## Range of the effective-mass formula in silicon

Near its conduction minimum at $\kappa_0=0.854$, the silicon band is commonly replaced by $E=T_0(\kappa-\kappa_0)^2/m$, with $T_0=5.10$ eV and $m=0.873$ electron masses. We tested this against the full band of a local empirical pseudopotential model without spin-orbit coupling. If an error of $k_BT$ at 300 K (26 meV) is acceptable, the formula holds from $\kappa\approx0.57$ to $1.14$, where the dashed curve in Fig. 1b meets the dotted line.

One number explains this range. A quadratic expansion first fails through its missing cubic term. At the right edge of Fig. 1b, a distance 0.2 from X, the expansion about X is wrong by about 8 meV, which gives a cubic coefficient of $0.008/0.2^3=1$ eV. If the coefficient is similar at the minimum, the mass formula should reach 26 meV at a distance $(0.026)^{1/3}\approx0.30$, close to the 0.28 and 0.29 found on its two sides. The two formulas thus have nearly equal reach around different centres, and the crossing of their error curves marks where to change from one to the other.

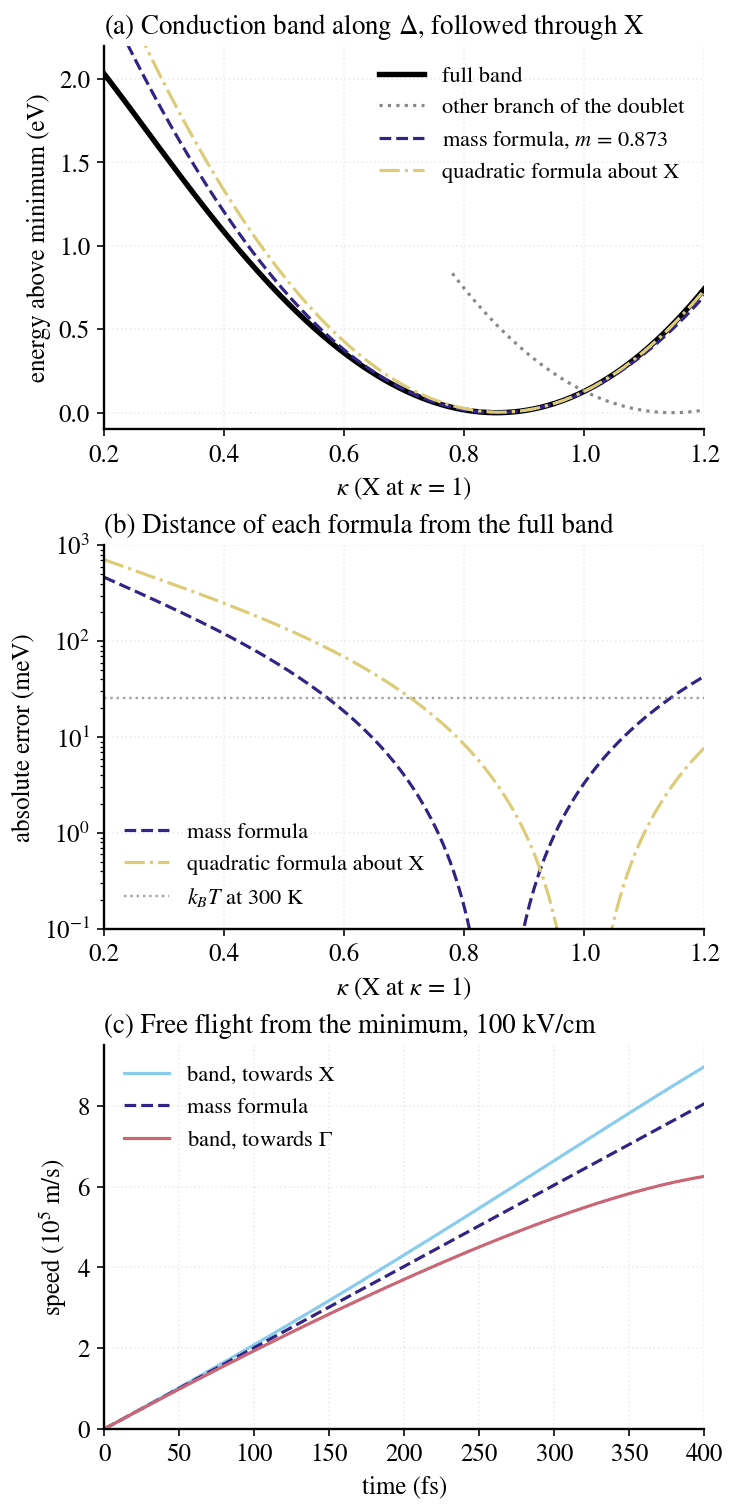

**Figure 1. Two quadratic formulas tested against the silicon conduction band.** $\kappa$ is the wavevector along Γ–X in units of $2\pi/a$, where $a$ is the lattice constant. (a) Full band (black), effective-mass formula (dashed) and quadratic expansion about X (dash-dotted). The black branch is followed smoothly through X; beyond X the grey dotted branch lies lower. (b) Absolute energy errors on a logarithmic scale; the dotted line is $k_BT$ at 300 K. (c) Speed of an electron starting at rest at the minimum, driven along the Γ–X line by 100 kV/cm without collisions.

### Speed is a stricter test

Speed follows the slope of the band, and differentiation enlarges the fractional error of a cubic term by a factor $3/2$. After 200 fs the electron has moved 0.26 in $\kappa$, still inside the range above. There the cubic term is about 0.018 eV on a parabola height of 0.40 eV, or 4.5%, so the speed should be off by about 7%. The curves in Fig. 1c agree: at 200 fs they are almost evenly spaced, with the mass formula in the middle. Its error therefore nearly cancels in the average speed of two electrons sent in opposite directions.

By 400 fs the even spacing is gone. Odd-order energy terms, such as the cubic, raise one speed as much as they lower the other, so they leave the average unchanged. Even-order terms, from the quartic on, shift both speeds equally. The average at the right edge, $7.6\times10^5$ m/s against 8.1 from the mass formula, thus shows that they now lower both speeds by about 5%. For speeds within about 10% in both directions, the mass formula serves for collision-free flights up to roughly 200 fs at this field.